# Two-level source function with photon escape

**Lecturer:** A two-level ion has a lower level 1 and an upper level 2 with statistical weights $g_1$ and $g_2$. The line photon has energy $h\nu_0$, and $x=h\nu_0/kT$ compares it with the electron temperature $T$. We want the line source function $S$ when free electrons can destroy a photon and the plasma's edge can let it go. We start with the electrons.

## Problem 1: What do the electrons do?

**Lecturer:** The electrons have density $n_e$ and a non-degenerate Maxwell distribution of speeds. An electron of speed $v$ de-excites or excites the ion with the cross-sections

$$\sigma_{21}=\frac{\pi\hbar^2\Omega}{g_2m_e^2v^2},\qquad \sigma_{12}=\frac{\pi\hbar^2\Omega}{g_1m_e^2v^2},$$

where $v$ is the speed before the collision. Excitation needs $m_ev^2/2\ge h\nu_0$; below that threshold $\sigma_{12}=0$. Take the collision strength $\Omega$ as constant. Find the rates $C_{21}$ per upper ion and $C_{12}$ per lower ion.

**Student:** Why may both cross-sections share one $\Omega$? They describe different processes.

**Lecturer:** They describe one process run in two directions. Microscopic reversibility demands $g_1v_1^2\sigma_{12}(v_1)=g_2v_2^2\sigma_{21}(v_2)$, where $v_1$ and $v_2$ are the electron speeds when the ion is in level 1 and in level 2. Insert the two expressions and both sides become $\pi\hbar^2\Omega/m_e^2$.

### Solution 1

**Student:** Then I average $v\sigma$ over the Maxwell distribution $f(v)$. Since $v\sigma\propto 1/v$, I need

$$\int_{v_t}^{\infty}\frac{f(v)}{v}\,dv=\sqrt{\frac{2m_e}{\pi kT}}\;e^{-m_ev_t^2/2kT}.$$

De-excitation has $v_t=0$. Excitation has $m_ev_t^2/2=h\nu_0$. So

$$C_{21}=n_e\,\frac{\sqrt{2\pi}\,\hbar^2}{m_e^{3/2}\sqrt{kT}}\,\frac{\Omega}{g_2},\qquad C_{12}=\frac{g_2}{g_1}\,C_{21}\,e^{-x}.$$

But the second formula looks like an accident of a constant $\Omega$.

**Lecturer:** Let $\Omega$ depend on the energy $E'$ that the electron has when the ion is in level 2. The average is then proportional to an integral of $\Omega\,e^{-E/kT}$ over the incoming energy $E$, because $v\,dv\propto dE$. For excitation, $E=E'+h\nu_0$. The shift takes a factor $e^{-x}$ out of the integral and leaves the integral for de-excitation. The ratio of the rates therefore survives; it rests on reversibility and the Maxwell distribution.

## Problem 2: What does the rate balance say about $S$?

**Lecturer:** Now add light. Let $J$ be the mean intensity per unit frequency, averaged over directions and over the normalised line profile $\phi(\nu)$. The Einstein coefficients multiply $J$, so that with $K=2h\nu_0^3/c^2$

$$B_{21}=\frac{A_{21}}{K},\qquad g_1B_{12}=g_2B_{21}.$$

The line is narrow enough for $\nu^3$ to be set to $\nu_0^3$. Emission and absorption share the profile $\phi$, which is the premise of complete redistribution. The populations $n_1$ and $n_2$ are steady, and no third level takes part. Express $S$ by $J$ and the Planck value $B=K/(e^x-1)$.

**Student:** What is $S$ before I do any physics with it?

**Lecturer:** It is the emission coefficient divided by the absorption coefficient, with stimulated emission counted as negative absorption. The profile cancels:

$$S=\frac{n_2A_{21}}{n_1B_{12}-n_2B_{21}}=K\,\frac{y}{1-y},\qquad y=\frac{g_1n_2}{g_2n_1}.$$

A Boltzmann population has $y=e^{-x}$, and this gives $S=B$.

### Solution 2

**Student:** Upward and downward transitions must balance:

$$n_1(B_{12}J+C_{12})=n_2(A_{21}+B_{21}J+C_{21}).$$

I divide by $n_1g_2/g_1$ and write $j=J/K$, $s=S/K$:

$$A_{21}j+C_{21}e^{-x}=y\,\big(A_{21}+A_{21}j+C_{21}\big).$$

From the definition of $S$, $y=s/(1+s)$. I multiply by $1+s$, and the terms $A_{21}js$ cancel:

$$A_{21}j+C_{21}e^{-x}=s\,\big[A_{21}+C_{21}(1-e^{-x})\big].$$

**Lecturer:** Write $b=B/K=1/(e^x-1)$. Then $e^{-x}=(1-e^{-x})\,b$, and the equation becomes a weighted mean:

$$S=(1-\epsilon)J+\epsilon B,\qquad \epsilon=\frac{C_{21}(1-e^{-x})}{A_{21}+C_{21}(1-e^{-x})}.$$

**Student:** You will call $\epsilon$ the photon destruction probability. But an excited ion chooses between a collision and a spontaneous photon. I would write $C_{21}/(A_{21}+C_{21})$.

**Lecturer:** Your expression is the limit $e^{-x}\to0$, in which thermal stimulated emission vanishes. For finite $x$, look at the step where you multiplied by $1+s$. The excitation term $C_{21}e^{-x}$ then appeared a second time, multiplied by $s$, and it reduced the de-excitation term. The factor $1-e^{-x}$ is that reduction.

**Student:** Let me test the mean. If the radiation is already Planckian, $J=B$ gives $S=B$ for every $\epsilon$.

**Lecturer:** As it must, since collisions and radiation then both drive the ion towards the same Boltzmann ratio. A departure from $B$ needs a $J$ that departs from $B$, and an open edge provides it.

## Problem 3: How does the edge enter?

**Lecturer:** Take a sphere of plasma with uniform populations and no light coming in from outside. Its optical depth from centre to edge is $\tau_\nu=\tau_0\,\phi(\nu)/\phi(\nu_0)$, with stimulated emission included. There is no other opacity. Find $J$ at the centre, and evaluate the result for a Gaussian profile.

**Student:** Uniform populations cannot be right near the surface, where more light escapes.

**Lecturer:** Uniformity is a premise of this one-zone model. We apply the rate balance at the centre and let the populations found there represent the whole sphere.

### Solution 3

**Student:** Along any ray into the centre, emission at optical distance $t$ arrives weakened by $e^{-t}$:

$$I_\nu=S\int_0^{\tau_\nu}e^{-t}\,dt=S\,(1-e^{-\tau_\nu}).$$

All directions are equivalent, so the average over directions changes nothing. The average over the profile gives

$$J=\int\phi(\nu)\,I_\nu\,d\nu=(1-P)\,S,\qquad P=\int\phi(\nu)\,e^{-\tau_\nu}\,d\nu.$$

But I calculated light that comes *in*. Why is $P$ an escape probability?

**Lecturer:** Read the integral for $P$ again. A photon emitted at the centre has frequency $\nu$ with probability density $\phi(\nu)$, and it reaches the edge without absorption with probability $e^{-\tau_\nu}$. The integral is the mean of that probability over the emitted photons. The light missing at the centre is the light that would have come from beyond the edge, and both effects contain the same factor $e^{-\tau_\nu}$.

There is a second reading. The net number of radiative decays per volume and time is

$$n_2A_{21}-(n_1B_{12}-n_2B_{21})J=n_2A_{21}\left(1-\frac JS\right)=n_2A_{21}P.$$

Every decay counts in a transparent plasma, where $P=1$. In a trapped line a fraction $P$ of them counts.

**Student:** For the Gaussian I use $u$, the distance from line centre in units of the $1/e$ half-width:

$$P(\tau_0)=\frac1{\sqrt\pi}\int_{-\infty}^{\infty}e^{-u^2-\tau_0e^{-u^2}}\,du=\sum_{k=0}^{\infty}\frac{(-\tau_0)^k}{k!\,\sqrt{k+1}}.$$

The series follows when I expand the inner exponential and integrate each Gaussian. Yet I could have saved the work. At an assumed depth $\tau_0=$ 10, a photon escapes with probability $e^{-\tau_0}$, which is 4.54 × 10⁻⁵.

**Lecturer:** That is the probability at line centre. The mean is $P=$ 0.0359, larger by a factor of 790. The difference comes from photons emitted in the wings, where $\tau_\nu$ is smaller than $\tau_0$. The mean over the profile is the quantity that enters the rate balance.

## Problem 4: What is the source function with escape?

**Lecturer:** Combine the two results. Then state when $S$ comes within a fraction $\delta$ of $B$, and check that the energy adds up.

### Solution 4

**Student:** I put $J=(1-P)S$ into $S=(1-\epsilon)J+\epsilon B$ and collect $S$:

$$S\,[1-(1-\epsilon)(1-P)]=\epsilon B.$$

The bracket equals $\epsilon+P-\epsilon P$, so

$$\boxed{S=\frac{\epsilon B}{\epsilon+(1-\epsilon)P}}$$

This is neat, but I solved for $S$ in terms of a $J$ that itself came from $S$. Is that not circular?

**Lecturer:** It is a self-consistent equation, and you can unfold it. Start with the thermal source $\epsilon B$. A fraction $1-P$ of its light stays inside, and a fraction $1-\epsilon$ of that returns as line emission. Each further round multiplies by the same product:

$$S=\epsilon B\sum_{k=0}^{\infty}\big[(1-\epsilon)(1-P)\big]^k.$$

For $0<\epsilon\le1$ and $0\le P\le1$ the ratio is below one, and the geometric sum is your boxed result.

**Student:** So $S$ approaches $B$ when $P$ is small compared with $\epsilon$. Is this also necessary?

**Lecturer:** Set $P=1$, so that every photon leaves. Your formula gives $S=\epsilon B$. If $\epsilon$ is close to one, $S$ is close to $B$, although $P$ is not small compared with $\epsilon$. To find the condition, divide numerator and denominator by $1-\epsilon$ and define

$$r=\frac{\epsilon}{1-\epsilon}=\frac{C_{21}(1-e^{-x})}{A_{21}},\qquad \frac SB=\frac{r}{r+P},\qquad 1-\frac SB=\frac{P}{r+P}.$$

The shortfall is at most $\delta$ when

$$P\le\frac{\delta}{1-\delta}\,r.$$

The escape probability must be small compared with $r$, not with $\epsilon$.

**Student:** When do the two conditions agree?

**Lecturer:** For $\epsilon\ll1$, where $r$ tends to $\epsilon$. For $\epsilon$ near one they part: $r$ grows without bound, while $\epsilon$ stops at one. Since $P$ cannot exceed one, a large enough $r$ satisfies the condition at every optical depth. There are two roads to the Planck value. Photons can be trapped until collisions destroy them, or collisions can outpace spontaneous decay in the first place.

**Student:** And the energy? A plasma that loses photons cannot sit in equilibrium for free.

**Lecturer:** Electrons pay for it. Turn $S$ back into populations with $y=s/(1+s)$:

$$\frac{n_2}{n_1}=\frac{g_2}{g_1}\,\frac{e^{-x}}{1+A_{21}P/C_{21}}.$$

Multiply out, and you find

$$n_1C_{12}-n_2C_{21}=n_2A_{21}P.$$

The left side is the net number of collisional excitations, and the right side is the net number of photons lost. Each event carries $h\nu_0$, so the electrons supply what the line carries away. If $P=0$, both sides vanish and the Boltzmann ratio returns.

## Problem 5: A Sn$^{12+}$ line in a Nd:YAG-laser plasma

**Lecturer:** Apply this to a line of Sn$^{12+}$ in a tin plasma driven by a Nd:YAG laser, at an electron density of 10²¹ cm$^{-3}$. We use a model two-level ion with these assumed parameters:

- wavelength 13.5 nm and electron temperature $kT=$ 35 eV;
- weights $g_1=$ 5 and $g_2=$ 7;
- decay rate $A_{21}=$ 3 × 10¹¹ s$^{-1}$ and collision strength $\Omega=$ 2;
- a Gaussian profile with the earlier depth $\tau_0=$ 10.

The laser heats the electrons, and its photons do not drive this transition. Find $\epsilon$, $S/B$ and the population ratio. Then compare with a density of 10¹⁸ cm$^{-3}$ at the same temperature.

**Student:** My bet is that escape dominates. The ion radiates at an enormous rate.

**Lecturer:** A rate is enormous compared with another rate. Calculate the other one.

### Solution 5

**Student:** The photon energy is $h\nu_0=$ 91.8 eV, so $x=$ 2.62. Problem 1 gives

$$C_{21}=n_e\,\frac{\sqrt{2\pi}\,\hbar^2}{m_e^{3/2}\sqrt{kT}}\,\frac{\Omega}{g_2},$$

which is 3.87 × 10¹² s$^{-1}$. That exceeds $A_{21}$, so I lose the bet. With the factor $1-e^{-x}=$ 0.927 I get $r=$ 12.0 and $\epsilon=$ 0.923.

For $\tau_0=$ 10 we had $P=$ 0.0359. The source function is therefore

$$\frac SB=\frac{\epsilon}{\epsilon+(1-\epsilon)P},$$

with the value 0.9970. The population ratio is $n_2/n_1=$ 0.1012, against a Boltzmann ratio of 0.1015.

But you chose $\tau_0$. A different sphere would give a different answer.

**Lecturer:** Vary it, then. The table lists the shortfall $1-S/B=P/(r+P)$ for several assumed depths. At fixed temperature $r$ is proportional to $n_e$, which gives the last column. Each row holds $\tau_0$ fixed, so the two densities belong to spheres of different size.

| $\tau_0$ | $P$ | Shortfall at 10²¹ cm$^{-3}$ | Shortfall at 10¹⁸ cm$^{-3}$ |
|---|---|---|---|
| 0 | 1 | 0.0772 | 0.988 |
| 1 | 0.514 | 0.0412 | 0.977 |
| 10 | 0.0359 | 0.00299 | 0.750 |
| 100 | 0.00253 | 2.12 × 10⁻⁴ | 0.175 |

**Student:** In the first row every photon escapes, and at the higher density $S/B$ is still 0.923.

**Lecturer:** That is the second road from Problem 4. At $P=1$ the ratio $S/B$ equals $\epsilon$, and here collisions alone bring it that far. At the lower density $r$ is 0.0120, and trapping has to do the work. With $\tau_0=$ 10 the source function there is 0.250 of the Planck value, less than half.

**Student:** Where is the border between the two cases?

**Lecturer:** Choose a permitted shortfall $\delta=$ 0.1. Problem 4 requires $r=P(1-\delta)/\delta$ at the border, and $r\propto n_e$ turns this into a density:

$$n_\delta=n_e\,\frac{P}{r}\,\frac{1-\delta}{\delta},$$

where $r$ is taken at $n_e$. For a transparent plasma, $P=1$, the border lies at 7.52 × 10²⁰ cm$^{-3}$. For $\tau_0=$ 10 it lies at 2.70 × 10¹⁹ cm$^{-3}$. Our plasma is above both, so in this model its source function meets the criterion at every optical depth.

The plot below shows $S/B$ against the electron density for the four depths of the table, with $kT=$ 35 eV, $\Omega=$ 2 and the other line parameters held fixed. A larger $\tau_0$ moves the rise towards the Planck value to lower density, and each curve has its border where it crosses the horizontal line at $1-\delta=$ 0.9. At 10²¹ cm$^{-3}$ even the lowest curve, that of the transparent plasma, is above this line, which is why the criterion holds there at every optical depth.

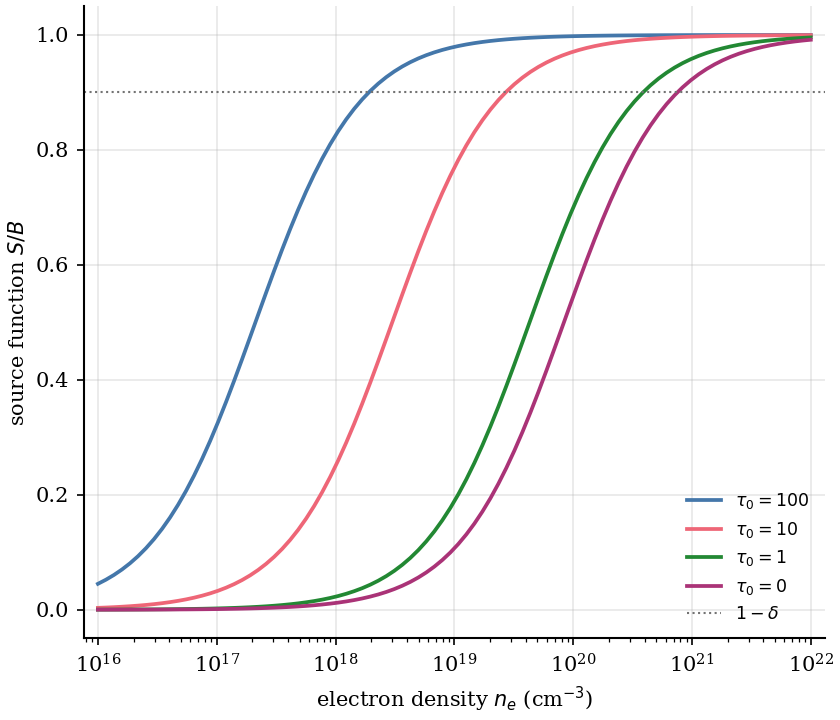

**Student:** Every optical depth? Then even a thin wisp at this density shines like a blackbody.

**Lecturer:** Its *source function* is near $B$. The emerging intensity is something else. A ray along the full diameter crosses the depth $2\tau_\nu$, and the transfer integral of Problem 3 gives

$$I_\nu=S\,(1-e^{-2\tau_\nu}).$$

As $\tau_\nu\to0$ the intensity vanishes, however close $S$ is to $B$. At $\tau_0=$ 1 the line centre emits 0.829 of the Planck intensity. At $\tau_0=$ 10 the fraction is 0.9970. A Planckian source function describes the populations; a Planckian intensity also needs optical depth.

**Student:** One last objection. The collision strength was assumed too. Suppose it is $\Omega=$ 0.5 instead.

**Lecturer:** Since $r\propto\Omega$, it falls to 2.99. The transparent plasma then has $S/B=$ 0.749, and the plasma with $\tau_0=$ 10 has 0.988. The smaller collision strength moves the transparent case below the criterion, while trapping keeps the thicker sphere above it.

**Student:** So for the original parameters I write down $\epsilon=$ 0.923, $P=$ 0.0359 and $S=$ 0.9970 $B$. And I compare $P$ with $\epsilon/(1-\epsilon)$ before I say whether escape matters.

**Lecturer:** With that comparison, $P/r=$ 0.00300, and the model line at 10²¹ cm$^{-3}$ has a source function set by the electron temperature to within a shortfall of 0.00299.